Fermi-level shift for lattice-periodic perturbations

Premises and notation

The system is a nonmagnetic Kohn–Sham crystal with N_e electrons per cell. Its self-consistent potential V = v + V_Hxc[n] is local. Here v comes from the ions, V_Hxc is the Hartree and exchange-correlation part, and both are potential energies of an electron. The kernel K(r,r′) = δV_Hxc(r)/δn(r′) is real and symmetric. The divergent G = 0 electrostatic terms cancel in a neutral cell and are left out of v, K and the ion–ion energy E_ion.

The orbitals ψ_jk, with energies ε_jk, are normalised in one cell and expanded in a finite basis that does not move with the ions. Basis and k mesh respect the space group. The symbol Σ_jk contains the band sum, the average over k and a factor 2 for spin. Integrals run over one cell, and (X,Y) = ∫ X(r) Y(r) d³r.

The Fermi level E_F is written μ. Occupations are f(ε) = 1/[1 + exp((ε − μ)/θ)], with a width θ > 0. The weight

w_jk = −df/dε at ε_jk = f(ε_jk)[1 − f(ε_jk)]/θ

is positive and tends to δ(E_F − ε_jk) as θ → 0. The density of states at the Fermi level, N(E_F), and its local version, n(r,E_F), are

N_F = Σ_jk w_jk,   n_F(r) = Σ_jk w_jk |ψ_jk(r)|²,   ∫ n_F d³r = N_F.   (1)

Displacement patterns have amplitudes u_α. A subscript α or β on v, V, n or μ denotes the derivative with respect to that amplitude at u = 0 and fixed N_e. The self-consistent state is taken to be unique and smooth in u near u = 0. The nuclei move adiabatically.

Problem 1. Density response with a moving Fermi level

A lattice-periodic displacement (q = 0) changes the potential at the rate V_α and the Fermi level at the rate μ_α. Find n_α, treating μ_α as unknown.

Solution. Write the density matrix as

ρ = f(H) = (1/2πi) ∮ f(z) (z − H)⁻¹ dz,

on a contour that encloses the eigenvalues of H and no pole of f. The derivative of the resolvent is (z − H)⁻¹ V_α (z − H)⁻¹. A periodic V_α conserves k, so the matrix elements of this derivative are ⟨jk|V_α|lk⟩/[(z − ε_jk)(z − ε_lk)]. The residues multiply ⟨jk|V_α|lk⟩ by

L_jlk = [f(ε_jk) − f(ε_lk)]/(ε_jk − ε_lk).   (2)

For equal energies the pole is double and L_jlk = −w_jk. In particular L_jjk = −w_jk. Since f decreases, every L_jlk is negative.

The function f also depends on μ, with ∂f/∂μ = −df/dε. This adds w_jk μ_α to the diagonal elements of the derivative of ρ. Taking the diagonal in position space gives

n_α(r) = (χ₀V_α)(r) + n_F(r) μ_α,   (3)

where the response of independent electrons at fixed μ is

(χ₀Y)(r) = Σ_jlk L_jlk ψ_jk(r) ψ*_lk(r) ⟨jk|Y|lk⟩.

For real periodic functions X and Y,

(X,χ₀Y) = Σ_jlk L_jlk ⟨lk|X|jk⟩⟨jk|Y|lk⟩.   (4)

Exchanging j and l shows that χ₀ is symmetric. Setting X = Y shows that it is negative semidefinite.

Problem 2. The shift

(a) Fix μ_α by conservation of the electron number. (b) Find the effect of adding a constant to V_α. (c) Find the charge error made by dropping the last term of (3).

Solution. (a) The constant function 1 has the matrix elements ⟨jk|1|lk⟩ = δ_jl. Hence χ₀1 = −n_F. By the symmetry of χ₀,

∫ χ₀V_α d³r = (χ₀1,V_α) = −(n_F,V_α).

Integrate (3) and require ∫ n_α d³r = 0. This gives −(n_F,V_α) + N_F μ_α = 0, or

μ_α = (n_F,V_α)/N_F = (1/N_F) Σ_jk w_jk ⟨jk|V_α|jk⟩.   (5)

For θ → 0, with a density of states that is continuous and nonzero at E_F, this reads

dE_F = Σ_jk δ(E_F − ε_jk) ⟨jk|dV_scf|jk⟩ / N(E_F),

where dV_scf = V_α du_α. The Fermi level moves by the Fermi-surface average of the first-order level shifts. A degenerate level enters through the trace of V_α over its states, so the choice of basis within the level does not matter.

(b) With χ₀1 = −n_F, equation (3) and the self-consistency condition become

n_α = χ₀(V_α − μ_α),   V_α = v_α + K n_α.   (6)

Equations (5) and (6) form one closed linear system: μ_α contains the screened potential, which in turn contains μ_α through n_α.

Replace V_α by V_α + C. By (5), μ_α becomes μ_α + C, and by (6) n_α is unchanged. The value of μ_α therefore depends on the zero of the potential, while V_α − μ_α does not. The G = 0 part of the Hartree response can be given any value without changing the density.

(c) Without the shift, the response χ₀V_α adds −N_F μ_α electrons to each cell per unit amplitude. The term n_F μ_α restores neutrality. It distributes the compensating electrons with the shape n_F(r) of the states at the Fermi level.

Problem 3. Selection rules

Show that the first-order shift vanishes (a) for a pattern whose wave vector q is not a reciprocal lattice vector, and (b) for a zone-centre pattern that belongs to an irreducible representation other than the totally symmetric one.

Solution. Fix the zero of the potential by the spatial average of its electrostatic part, a choice that no space-group operation alters. An operation S of the undisplaced crystal turns the pattern u into a pattern Γ(S)u. The two displaced crystals are congruent and have the same electron number, so μ(Γ(S)u) = μ(u). The linear part of μ, written dμ[u] = Σ_α μ_α u_α, then obeys

dμ[Γ(S)u] = dμ[u] for every S.   (7)

(a) Take q commensurate with the lattice, so that Problems 1 and 2 hold in a supercell, and extend dμ linearly to complex patterns. Translation by a lattice vector R multiplies a pattern of wave vector q by exp(−iq·R). Equation (7) gives

[1 − exp(−iq·R)] dμ[u] = 0 for every R.

Unless q is a reciprocal lattice vector, some R makes the bracket nonzero, and dμ[u] = 0. In terms of (5): V_α connects k with k + q and has no diagonal elements.

(b) On zone-centre patterns the space group acts through the point group, of order g. Average (7) over its operations:

dμ[u] = dμ[Pu],   P = (1/g) Σ_S Γ(S).

By the orthogonality of characters, P projects onto the totally symmetric representation. For a pattern of any other irreducible representation Pu = 0, and the shift vanishes. The individual elements ⟨jk|V_α|jk⟩ need not vanish in this case; their weighted sum does.

Problem 4. Force constants

Let F(u) be the free energy per cell at fixed N_e and θ. Find Φ_αβ = ∂²F/∂u_α∂u_β for q = 0 and isolate the term due to the shift. Determine its sign and bound its size.

Solution. F is stationary with respect to orbitals and occupations at fixed N_e. The Hellmann–Feynman theorem gives

∂F/∂u_α = (n,v_α) + ∂E_ion/∂u_α.

Differentiate again and collect the terms that contain no response:

Φ_αβ = Φ⁰_αβ + (v_α,n_β),

Φ⁰_αβ = (n, ∂²v/∂u_α∂u_β) + ∂²E_ion/∂u_α∂u_β.

Inserting (3) gives a first form,

Φ_αβ = Φ⁰_αβ + (v_α,χ₀V_β) + (n_F,v_α) μ_β.   (8)

Here the shift multiplies the Fermi-surface sum of the bare perturbation. For a form symmetric in α and β, put v_α = V_α − K n_α from (6). Then

(v_α,n_β) = (V_α,χ₀V_β) + (V_α,n_F) μ_β − (n_α,K n_β).

By (5), (V_α,n_F) = N_F μ_α. Therefore

Φ_αβ = Φ⁰_αβ + (V_α,χ₀V_β) + N_F μ_α μ_β − (n_α,K n_β).   (9)

The shift contributes +N(E_F) (dE_F/du_α)(dE_F/du_β), with V_α and n_α the self-consistent solutions of (5) and (6). The second derivative of μ does not appear. As a matrix, the shift term is positive semidefinite and has rank at most one. By Problem 3 it acts within the totally symmetric patterns.

For the bound, write d_α,jk = ⟨jk|V_α|jk⟩. The terms of (4) with j = l give −Σ_jk w_jk d_α,jk d_β,jk. Equation (5) says that Σ_jk w_jk d_α,jk = N_F μ_α, so

−Σ_jk w_jk d_α,jk d_β,jk + N_F μ_α μ_β = −Σ_jk w_jk (d_α,jk − μ_α)(d_β,jk − μ_β).   (10)

Set α = β, with the states of each degenerate level chosen to diagonalise V_α. The d_α,jk are then the first-order level shifts, and the right side is −N_F times their variance over the Fermi surface. It cannot be positive, and hence

0 ≤ N_F μ_α² ≤ Σ_jk w_jk (d_α,jk)².

The shift term removes the part of the intraband softening that comes from the mean level shift. It removes all of it when all levels at the Fermi surface move together. Each term on the left of (10) depends on the zero of the potential; their sum does not.

Problem 5. Fixed electron number and fixed Fermi level

Let the kernel be finite for a uniform change of density, so that F(u,N) is defined for any electron number N per cell. Compare Φ_αβ with the force constants Φ^μ_αβ of the same system held self-consistently at fixed μ. Evaluate the difference for K = 0 and for a constant kernel K(r,r′) = λ > 0.

Solution. At fixed μ the relevant potential is Ω = F − μN, with N determined by ∂F/∂N = μ. Define N* by ∂²F/∂N² = 1/N*, taken finite and nonzero. The mixed derivative is ∂²F/∂N∂u_α = μ_α, the shift at fixed N. Differentiating the condition ∂F/∂N = μ at fixed μ gives

dN/du_β = −N* μ_β.

Since Ω is stationary in N, ∂Ω/∂u_α = ∂F/∂u_α. A second derivative gives Φ^μ_αβ = Φ_αβ + μ_α dN/du_β, that is,

Φ_αβ − Φ^μ_αβ = N* μ_α μ_β.   (11)

To find N*, change μ by δμ at u = 0. Equation (3) becomes δn = χ₀K δn + n_F δμ, so

N* = ∫ (1 − χ₀K)⁻¹ n_F d³r.

For K = 0, N* = N_F, and the shift term of (9) is the whole difference between the two ensembles.

The constant kernel describes a charging energy λ(N − N_e)²/2. The induced potential is the constant λ δN, so δN = N_F(δμ − λ δN) and

N* = N_F/(1 + λN_F).

At fixed N this kernel induces no potential, and μ_α is independent of λ. At fixed μ it induces the constant potential

λ dN/du_α = −μ_α λN_F/(1 + λN_F).

As λ → ∞ this tends to −μ_α, and the difference (11) tends to zero. A large charging energy at fixed μ thus produces the same combination V_α − μ_α as the shift does in (6). For λ > 0 the shift term in (9) and the ensemble difference (11) have different coefficients, because the two ensembles have different self-consistent potentials.

Problem 6. An A1g boron mode in MgB2-type LiBC

Define a model crystal with the lattice vectors

a₁ = a(1, 0, 0),   a₂ = a(−1/2, √3/2, 0),   a₃ = (0, 0, 2c),

and let τ = (a₁ + 2a₂)/3. Li sits on the z axis at z = 0 and z = c. The honeycomb sheet at z = c/2 has B at τ and C at −τ. The sheet at z = −c/2 has B at −τ and C at τ. The cell holds two formula units.

Hole doping removes x electrons per formula unit and lowers the charge of every Li ion core by the same amount, so the cell stays neutral and keeps its symmetry. The boron coordinate h moves the upper B by +h and the lower B by −h along z.

(a) Which zone-centre patterns shift the Fermi level when the sheets are flat? (b) What changes at an assumed static buckling h = h₀ ≠ 0?

Solution. (a) The point group is D6h. It is generated by the threefold rotation about z, the vertical mirror that contains τ, the inversion through Li, and the mirror in the plane of a sheet.

In a totally symmetric pattern, the displacement of each atom is unchanged by every operation that leaves that atom in place. Each Li is at an inversion centre, so its displacement is zero. Each B and each C lies on a threefold axis, which excludes motion in the plane, and in a horizontal mirror plane, which excludes motion along z.

The flat crystal therefore has no A1g displacement pattern. By Problem 3, none of its phonons shifts the Fermi level in first order, at any doping x. The pattern h is even under inversion and odd under the sheet mirror, so it is of type B_g. The mirror gives μ(−h) = μ(h).

(b) The buckling removes the sheet mirror and keeps the other three generators. The point group becomes D3d. Li remains at inversion centres. B and C may now move along z, and inversion ties the two atoms of each kind together with opposite signs.

There are thus two A1g patterns, one of boron and one of carbon. The boron pattern is u = h − h₀. Symmetry allows it a first-order shift, and since μ(h) is even, that shift is odd in h₀.

Problem 7. Two hole pockets

Model the states near the Fermi level of the buckled crystal by two hole pockets, σ and π, and take θ → 0. Assume that each pocket moves rigidly in energy. Its top has the bare shift κ_i(h² − h₀²), with i = σ or π, which is even in h as Problem 6 requires.

Let δn_σ and δn_π be the changes of the electron numbers per cell from their values at h₀. Assume the interaction energy Ut²/2, with t = (δn_σ − δn_π)/2 and U ≥ 0. The pockets have densities of states N_σ and N_π at the Fermi level. Collect all other contributions to the curvature of F, including those of the second derivatives 2κ_i, in an assumed constant Φ⁰.

Find the shift and the force constant of the A1g boron pattern. A prime denotes d/dh at h₀.

Solution. Integrals over the cell become sums over the two pockets, and N_F = N_σ + N_π. The bare deformation potentials are D_i = 2κ_i h₀. The interaction shifts the pockets by the derivatives of Ut²/2 with respect to δn_σ and δn_π, which are +Ut/2 and −Ut/2. The screened deformation potentials are

V_σ′ = D_σ + Ut′/2,   V_π′ = D_π − Ut′/2.   (12)

Rigid shifts have no matrix elements between different bands. Equations (5) and (6) reduce to

μ′ = (N_σV_σ′ + N_πV_π′)/N_F,   n_i′ = −N_i(V_i′ − μ′).   (13)

Insert μ′ into n_i′ and define N_r = N_σN_π/N_F. Then

t′ = n_σ′ = −n_π′ = −N_r(V_σ′ − V_π′).

By (12), V_σ′ − V_π′ = D_σ − D_π + Ut′. Solving for t′ gives

t′ = −N_r(D_σ − D_π)/(1 + UN_r).   (14)

Equations (12) and (13) now fix the shift:

μ′ = (N_σD_σ + N_πD_π)/N_F + (N_σ − N_π)Ut′/(2N_F).

The kernel term of (9) is Ut′², so

Φ = Φ⁰ − (N_σV_σ′² + N_πV_π′²) + N_F μ′² − Ut′².   (15)

By (10), the two middle terms combine to −N_r(V_σ′ − V_π′)². The last term is −UN_r²(V_σ′ − V_π′)². With V_σ′ − V_π′ = (D_σ − D_π)/(1 + UN_r), the sum is

Φ = Φ⁰ − N_r(D_σ − D_π)²/(1 + UN_r).   (16)

The form built on the bare potential agrees: (v_α,n_β) becomes D_σn_σ′ + D_πn_π′ = (D_σ − D_π)t′, which is the last term of (16). The softening comes from the transfer of electrons between the pockets. A common shift of both pockets drops out.

Problem 8. Three limits of the model

Find the shift and the Fermi-surface contribution to the force constant (a) when the π pocket holds no holes, (b) when the sheets become flat at fixed N_i, κ_i and U, and (c) for a pattern that is not totally symmetric and is assumed to move half of the σ states by +Du and the other half by −Du, leaving π in place.

Solution. (a) N_π = 0 gives N_r = 0 and t′ = 0. Then μ′ = D_σ: the Fermi level follows the σ pocket. In (15) the terms −N_σD_σ² and +N_σD_σ² cancel, and Φ = Φ⁰.

(b) Both D_i are proportional to h₀. So are t′ and μ′, while Φ − Φ⁰ is proportional to h₀². All three vanish for flat sheets, in agreement with Problem 6.

The Fermi level still moves in second order. It depends on h through h², so μ′ = 2h₀ dμ/d(h²). The ratio μ′/h₀ is independent of h₀ and equals the curvature d²μ/dh² of the flat crystal.

(c) The two halves cancel in (5), so the shift is zero, as Problem 3 requires. Electrons pass from one half of the σ states to the other, and t stays zero in first order. Equation (9) gives the contribution −N_σD² in full. With D = D_σ, level shifts of the same magnitude give no softening in case (a) and the softening −N_σD_σ² here.

Problem 9. Numbers for the hole-doped A1g boron mode

For the model cell assume the lattice constants of MgB2, a = 3.0834 Å and c = 3.5213 Å (compiled values at 300 K, Loa 2002). The following parameters are also assumed, so the results are those of the model:

- static buckling h₀ = 0.15 Å, taken to be an equilibrium position;
- σ pocket: four degenerate parabolic bands, two per sheet, without dispersion along z, of hole mass m_σ = 0.5 m_e;
- π pocket: two isotropic parabolic valleys of hole mass m_π = 1 m_e, with their top Δ = 0.3 eV below the σ top at h₀;
- κ_σ = −10 eV/Å², κ_π = −2 eV/Å² and U = 2 eV;
- Φ⁰ = 30 eV/Å² per cell.

Here m_e is the electron mass. The parameters are taken to be the same at each doping. The boron mass is m_B = 10.81 amu, and Li and C are clamped. Find the Fermi-level shift and the vibrational quantum ħω for (a) x = 0.25 and (b) x = 0.05.

Solution. The cell has the base area A = √3a²/2 = 8.23 Å² and the volume 2cA = 58.0 Å³. Let η be the depth of the Fermi level below the σ top. Counting the states inside the Fermi cylinders and spheres, with spin, gives the hole numbers per cell:

p_σ = N_ση,   N_σ = 4m_σA/(πħ²) = 0.688 eV⁻¹,

p_π = 2(2cA)[2m_π(η − Δ)]^(3/2)/(3π²ħ³) for η > Δ,

and p_π = 0 otherwise. Differentiating with respect to η gives N_π = 3p_π/[2(η − Δ)] for η > Δ. The doping fixes p_σ + p_π = 2x. The π pocket starts to take holes at

x_c = N_σΔ/2 = 0.103.

The bare deformation potentials are D_σ = −3 eV/Å and D_π = −0.600 eV/Å. Two boron atoms move, so the kinetic energy is m_B(dh/dt)², with t the time in this expression, and

ω² = Φ/(2m_B).

The constant Φ⁰ by itself gives ħω = 76.2 meV.

(a) Here x > x_c. Solving p_σ + p_π = 2x gives η = 0.601 eV, with p_σ = 0.413 and p_π = 0.0868. The densities of states per cell are

N_π = 0.433 eV⁻¹,   N_F = 1.12 eV⁻¹,   N_r = 0.266 eV⁻¹.

The screening factor is 1 + UN_r = 1.53. Equation (14) gives t′ = 0.417 Å⁻¹, so increasing the buckling moves electrons from π to σ. From (12),

V_σ′ = −2.58 eV/Å,   V_π′ = −1.02 eV/Å.

Equation (13) gives the Fermi-level shift of the A1g boron mode,

dE_F/dh = −1.98 eV/Å,

on the energy scale in which the κ_i are stated. Without the term n_F μ′, the density response to these potentials would add −N_F μ′ = 2.22 electrons per cell per Å of displacement. For flat sheets with N_i, κ_i and U held at their values at h₀, as in Problem 8(b), the first-order shift is zero and the curvature d²μ/dh² is −13.2 eV/Å².

The three response terms of (15) are:

- intraband term, −(N_σV_σ′² + N_πV_π′²) = −5.04 eV/Å²;
- shift term, +N_F μ′² = 4.39 eV/Å²;
- kernel term, −Ut′² = −0.347 eV/Å².

Their sum is −1.00 eV/Å², equal to the last term of (16). The shift term cancels 87 % of the intraband term. The result is

Φ = 29.0 eV/Å²,   ħω = 74.9 meV.

Deleting the shift term from (15) at unchanged potentials would give ħω = 69.0 meV. It would overstate the reduction of the force constant by a factor of 5.4.

(b) Here x < x_c. The depth is η = 2x/N_σ = 0.145 eV, less than Δ, so all holes are in the σ pocket and Problem 8(a) applies. The shift is

dE_F/dh = D_σ = −3 eV/Å.

The shift term N_σD_σ² = 6.19 eV/Å² cancels the intraband term completely. Deleting it would give ħω = 67.8 meV. With it, the A1g boron mode has no Fermi-surface softening at this doping, and ħω = 76.2 meV.

The doping x is varied in the figure, which shows ħω with and without the shift term of (15) at h₀ = 0.15 Å and U = 2 eV, with the other assumed parameters also fixed. Below x_c = 0.103 the full result stays at the value set by Φ⁰, and the mode softens only once the π pocket holds holes and electrons can pass between the pockets. Deleting the shift term lowers ħω by several meV at every doping shown, even where the full result has no softening.

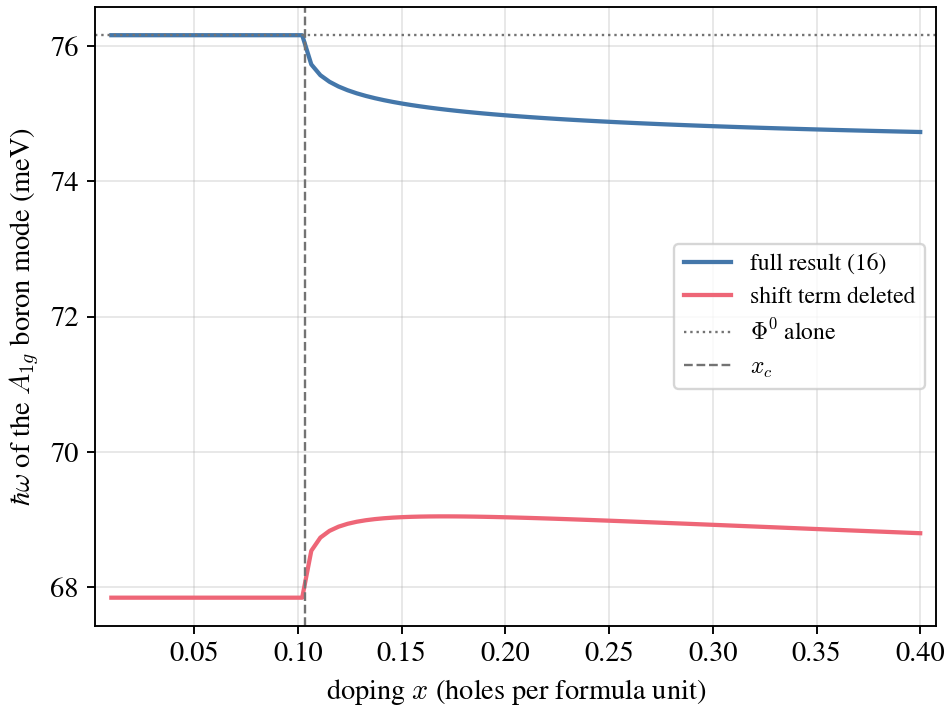

